# Size and crosstalk of a Beneš switch fabric

## Question

A silicon photonic fabric connects 32 input waveguides to 32 output waveguides through two-by-two switches arranged as a Beneš network. Each switch has a crosstalk of −30 dB.

1. Show that a Beneš network with $N=2^m$ ports realises every permutation of its ports, and that it has $s=2m-1$ stages and $sN/2$ switches.
2. Show that in a fully loaded fabric the incoherent crosstalk-to-signal ratio $\rho$ at any output is $sx$ to first order in the leaked power fraction $x$ of one switch.
3. Evaluate both results for the given fabric. Find a switch crosstalk that keeps $\rho$ at or below −30 dB for every permutation.

Answer parts 1 and 2 by two different methods, and state what each assumes.

## Conventions

**Switch.** A switch has two states. In the bar state the upper input goes to the upper output and the lower input to the lower output. In the cross state the two are exchanged. In either state a fraction $1-x$ of the power at each input reaches the intended output and a fraction $x$ reaches the other one, with $0<x<1$. The switch crosstalk in decibels is $10\log_{10}x$.

**Network.** Ports are numbered from 0. For $m=1$ the network is a single switch. For $m\ge 2$ it consists of

- $N/2$ input switches, where switch $j$ takes inputs $2j$ and $2j+1$;
- two networks with $N/2$ ports each, called the upper and the lower copy;
- $N/2$ output switches, where switch $j$ feeds outputs $2j$ and $2j+1$.

The upper output of input switch $j$ leads to port $j$ of the upper copy, and the lower output to port $j$ of the lower copy. The output side is the mirror image.

**Loading.** Every input carries the same power, set to 1. Signal $i$ enters at input $i$ and is meant for output $\pi(i)$, where $\pi$ is a permutation. All arrivals at an output are added as powers, including arrivals from one source by different routes. If $a$ is the power of the intended signal at its output and $q$ the power of all other signals there, then $\rho=q/a$.

## First derivation: loops and a power recursion

### Every permutation can be set

The proof is by induction on $m$. For $m=1$ the two states of the switch give the two permutations of two ports.

Let $m\ge2$, and suppose that each copy realises every permutation of its $N/2$ ports. For each signal $i$ define two partners:

- $\sigma(i)$ is the signal that enters the same input switch;
- $\tau(i)$ is the signal that must leave through the same output switch.

Draw each signal as a point, and join it to $\sigma(i)$ by one line and to $\tau(i)$ by another. If the two partners coincide, keep both lines. Every point then has one line of each kind. Starting at a point and following the two kinds of line in turn therefore leads back to the start along a closed loop. The kinds alternate around the loop, so its number of points is even.

Mark the points of each loop alternately "upper" and "lower". The even length makes this consistent. Every line now joins an upper signal to a lower one, with two consequences:

- each input switch sends one signal to each copy, which fixes its state;
- each output switch receives one signal from each copy, which fixes its state.

The upper copy thus has one signal at each of its $N/2$ input ports, and these signals need $N/2$ different output ports. This is a permutation, which the copy realises by the induction hypothesis. The same holds for the lower copy, so the whole network realises $\pi$.

### Recurrences for the size

Let $s_m$ be the number of stages and $W_m$ the number of switches. The definition gives

$$s_m=s_{m-1}+2,\qquad s_1=1,$$

$$W_m=2W_{m-1}+2^m,\qquad W_1=1.$$

The first recurrence yields $s_m=2m-1$. Dividing the second by $2^m$ and writing $w_m=W_m/2^m$ turns it into

$$w_m=w_{m-1}+1,\qquad w_1=\tfrac12 .$$

Hence $w_m=m-\tfrac12$, and

$$W_m=2^m\left(m-\tfrac12\right)=(2m-1)\frac N2=\frac{sN}{2}.$$

### Power of one signal along its path

First consider the total power on a waveguide. If both inputs of a switch carry total power 1, each output carries $(1-x)+x=1$. All fabric inputs carry 1, so by induction over the stages every waveguide carries total power 1. At the output of interest $q=1-a$, and therefore

$$\rho=\frac{1-a}{a}.$$

Now follow one signal. Let $a_k$ be its power on its planned waveguide after $k$ stages, with $a_0=1$. Let $r_{k-1}$ be the power of the same signal at the other input of the switch that its planned path meets in stage $k$. Then

$$a_k=(1-x)a_{k-1}+x\,r_{k-1}.$$

Since $r_{k-1}\ge0$,

$$a_k\ge(1-x)^k\ge1-kx ,$$

where the second step is Bernoulli's inequality.

The switches conserve power, so the power of this signal summed over all waveguides stays 1. What lies off the planned waveguide is $1-a_{k-1}$, which gives

$$r_{k-1}\le1-a_{k-1}\le(k-1)x.$$

Solving the recursion and inserting this bound yields

$$a_s=(1-x)^s+x\sum_{k=1}^{s}(1-x)^{s-k}r_{k-1}\le(1-x)^s+x^2\sum_{k=1}^{s}(k-1).$$

The last sum is $s(s-1)/2$. With $a=a_s$, the ratio is enclosed for every permutation:

$$\frac{1}{(1-x)^s+\tfrac12s(s-1)x^2}-1\;\le\;\rho\;\le\;(1-x)^{-s}-1 .$$

Both bounds have the expansion $sx+O(x^2)$. Therefore

$$\boxed{\rho=sx+O(x^2),\qquad s=2m-1.}$$

## Second derivation: matching and transfer matrices

### Every permutation can be set

Let $A_{ab}$ be the number of signals that enter input switch $b$ and must leave through output switch $a$. This request matrix has $N/2$ rows and columns and non-negative integer entries. Each row and each column sums to 2.

Take any $k$ input switches. They emit $2k$ signals. If these signals are meant for $n$ different output switches, then $2k\le2n$, because each output switch accepts two. Hence $n\ge k$. This is the condition of Hall's marriage theorem, so each input switch can be matched to a different output switch for which it has at least one signal.

Write the matching as a permutation matrix $M$. Its ones stand where $A$ is nonzero, so $M'=A-M$ has non-negative integer entries. Each of its rows and columns sums to 1, and $M'$ is therefore also a permutation matrix:

$$A=M+M'.$$

For each one in $M$, send one corresponding signal through the upper copy. Send the remaining signals through the lower copy. Each outer switch then has one signal for each copy, and its state is fixed. The copies must realise $M$ and $M'$.

Apply the same splitting to the request matrices of the copies, then to those of their copies, and so on. After $m-1$ splittings the remaining networks have two ports each, and a single switch realises either permutation of them.

### Direct count of the layers

At splitting number $\ell$, with $\ell=1,\dots,m-1$, there are $2^{\ell-1}$ networks with $N/2^{\ell-1}$ ports each. Their input switches number

$$2^{\ell-1}\cdot\frac{N}{2^{\ell}}=\frac N2 ,$$

and so do their output switches. Each splitting thus accounts for two stages of $N/2$ switches. The centre consists of $2^{m-1}=N/2$ single switches, which form one more stage. In total

$$s=2(m-1)+1=2m-1,\qquad W=\frac{sN}{2}.$$

### Transfer matrix of the fabric

Collect the powers on the $N$ waveguides in a column vector. Let $\Sigma$ be the permutation matrix that exchanges the two inputs of every switch in a stage. For one switch, let $X$ be the exchange of two ports. The leaky bar and cross states are

$$(1-x)I+xX\qquad\text{and}\qquad(1-x)X+xI=X\left[(1-x)I+xX\right].$$

In both states the leaky switch equals a leakage step followed by the ideal switch. For a whole stage the leakage step is

$$D=(1-x)I+x\Sigma .$$

Let $V_k$ be the permutation matrix of the ideal stage $k$ together with the wiring behind it. Any fixed relabelling at the input can be absorbed in the numbering of the waveguides. The fabric is described by

$$T=V_sD\,V_{s-1}D\cdots V_1D .$$

Define $U_k=V_k\cdots V_1$ with $U_0=I$, and

$$\Sigma_k=U_{k-1}^{-1}\,\Sigma\,U_{k-1},\qquad D_k=(1-x)I+x\Sigma_k .$$

Then $D=U_{k-1}D_kU_{k-1}^{-1}$ in stage $k$. Inserting this and using $V_kU_{k-1}=U_k$ moves all ideal routing to the left:

$$T=U_s\,K,\qquad K=D_sD_{s-1}\cdots D_1 .$$

The matrix $U_s$ is the permutation matrix of $\pi$. The element $K_{ij}$ is therefore the power of signal $j$ at the output meant for signal $i$.

### First-order expansion

Multiplying out the product gives

$$K=(1-sx)I+x\sum_{k=1}^{s}\Sigma_k+O(x^2).$$

The matrix $\Sigma$ moves every waveguide to its partner, so it has no fixed point. Conjugation by a permutation preserves this property, and every $\Sigma_k$ has a zero diagonal. Hence

$$K_{ii}=1-sx+O(x^2).$$

Every row of each $D_k$ sums to 1, and so does every row of $K$. The crosstalk at the output of signal $i$ is

$$\sum_{j\ne i}K_{ij}=1-K_{ii}=sx+O(x^2),$$

and division by $K_{ii}$ gives

$$\boxed{\rho=\frac{1-K_{ii}}{K_{ii}}=sx+O(x^2).}$$

## Check on a four-port network

Take $m=2$, so that $s=3$, and the permutation

$$\pi(0)=3,\quad\pi(1)=0,\quad\pi(2)=2,\quad\pi(3)=1 .$$

Start the loop with signal 0 in the upper copy. Output 2 shares a switch with output 3, so signal 2 goes to the lower copy. Its input partner, signal 3, goes to the upper copy. Output 0 shares a switch with output 1, so signal 1 goes to the lower copy. Its input partner is signal 0, and the loop closes. The resulting states are:

| Stage | Upper switch | Lower switch |
|---|---|---|
| input | bar | cross |
| centre | cross | bar |
| output | cross | cross |

Signal 0 can reach output 3 by two routes. The planned route has no leak and contributes $(1-x)^3$. The route through the lower copy needs a leak in every stage and contributes $x^3$. Thus

$$a=(1-x)^3+x^3,\qquad\rho=\frac1a-1=3x+O(x^2),$$

as the general result requires.

## Numbers for the given fabric

**Size.** With $m$ = 5 the fabric has $s$ = 9 stages and 144 switches. A fabric of $W$ two-state switches has $2^W$ settings. To realise all $N!$ permutations it needs $W\ge\log_2N!$, which is 117.7 here. The count satisfies this condition.

**Crosstalk.** A switch crosstalk of −30 dB means $x$ = 0.00100. To first order,

$\rho=sx$ = 0.00900, or −20.46 dB.

The bounds of the first derivation enclose the ratio for every permutation between −20.45 dB and −20.44 dB.

**A setting with a closed form.** Put all switches in the bar state, which realises the identity permutation. Write the port number in binary. A leak in the first stage flips the last binary digit, a leak in the second stage the next digit, and so on up to the centre. The second half repeats the digits in reverse order. The centre digit is met once and each of the other $m-1$ digits twice. A signal reaches its intended output when every digit is flipped an even number of times, so

$$a=(1-x)\left[(1-x)^2+x^2\right]^{m-1}.$$

For the given fabric this yields $\rho$ = 0.009041, or −20.44 dB, which lies between the two bounds.

Compared with the first-order result $sx$, the two bounds and the all-bar ratio are all close to 1 at the given switch crosstalk, but the bounds separate clearly as $x$ grows. The plot shows $\rho/(sx)$ against the leaked fraction $x$ for a fabric with $s$ = 9 stages. Towards large $x$ the all-bar setting stays nearer to the upper bound and rises above the first-order result, while the lower bound falls below it.

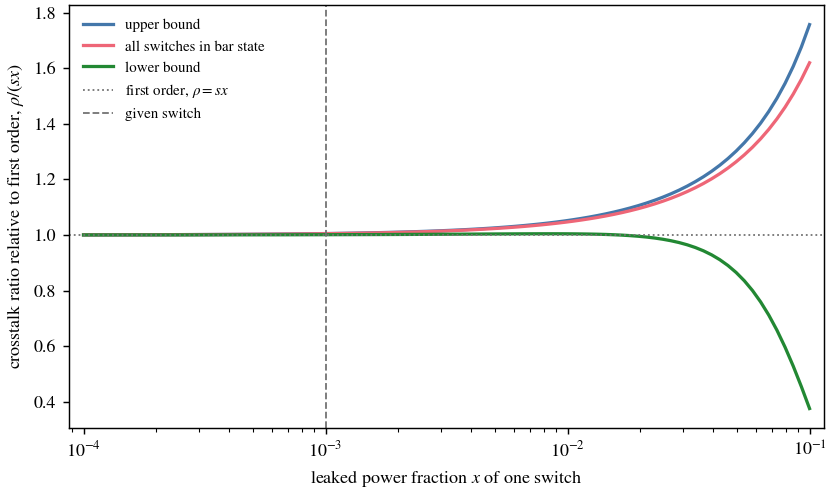

**Required switch.** Let the target for the whole fabric be $\rho_0$, here −30 dB. By the upper bound, every permutation meets the target if $(1-x)^{-s}-1\le\rho_0$, that is, if

$$x\le1-(1+\rho_0)^{-1/s}.$$

This gives $x\le$ 1.11 × 10⁻⁴, which a switch crosstalk of -39.6 dB or lower satisfies.

## What each route assumes

**Common premises.** Both routes use the recursive definition of the network and choose the switch states with the whole permutation known. For the crosstalk, both take equal input powers, lossless switches with the same $x$ in both states, and addition of powers.

**First route.** The routing part needs the pairing of signals at the outer switches and induction on $m$. The crosstalk part uses equal leaked fractions at both inputs of a switch, which together with equal input powers keep the total power on each waveguide at 1. It uses power conservation for the power of one signal summed over all waveguides. In return it supplies bounds at finite $x$.

**Second route.** The routing part relies on Hall's theorem for a finite request matrix. The crosstalk part needs a transfer matrix that is linear in the powers, rows that sum to 1, and exchanges without fixed points. It uses $x\to0$ and gives no bound at finite $x$.

**Relaxing two premises.** The matrix form shows how the result changes:

- If every switch transmits a common fraction $t$ of its power, each $D_k$ is multiplied by $t$. The factor $t^s$ cancels in $\rho$.
- If the leakage is $x_k$ throughout stage $k$, the same expansion gives $\rho=\sum_kx_k$ to first order.

**Where incoherence enters.** In the all-bar setting, each of $m-1$ other signals meets the planned path twice, and one meets it once. Adding powers gives $2(m-1)x+x=sx$. Suppose instead that the two arrivals from one source are coherent and in phase, while different sources remain incoherent. Each pair then contributes $(2\sqrt x)^2=4x$ in place of $2x$, and the first-order ratio becomes $(4m-3)x$. The result $sx$ therefore rests on adding powers even for arrivals from the same source.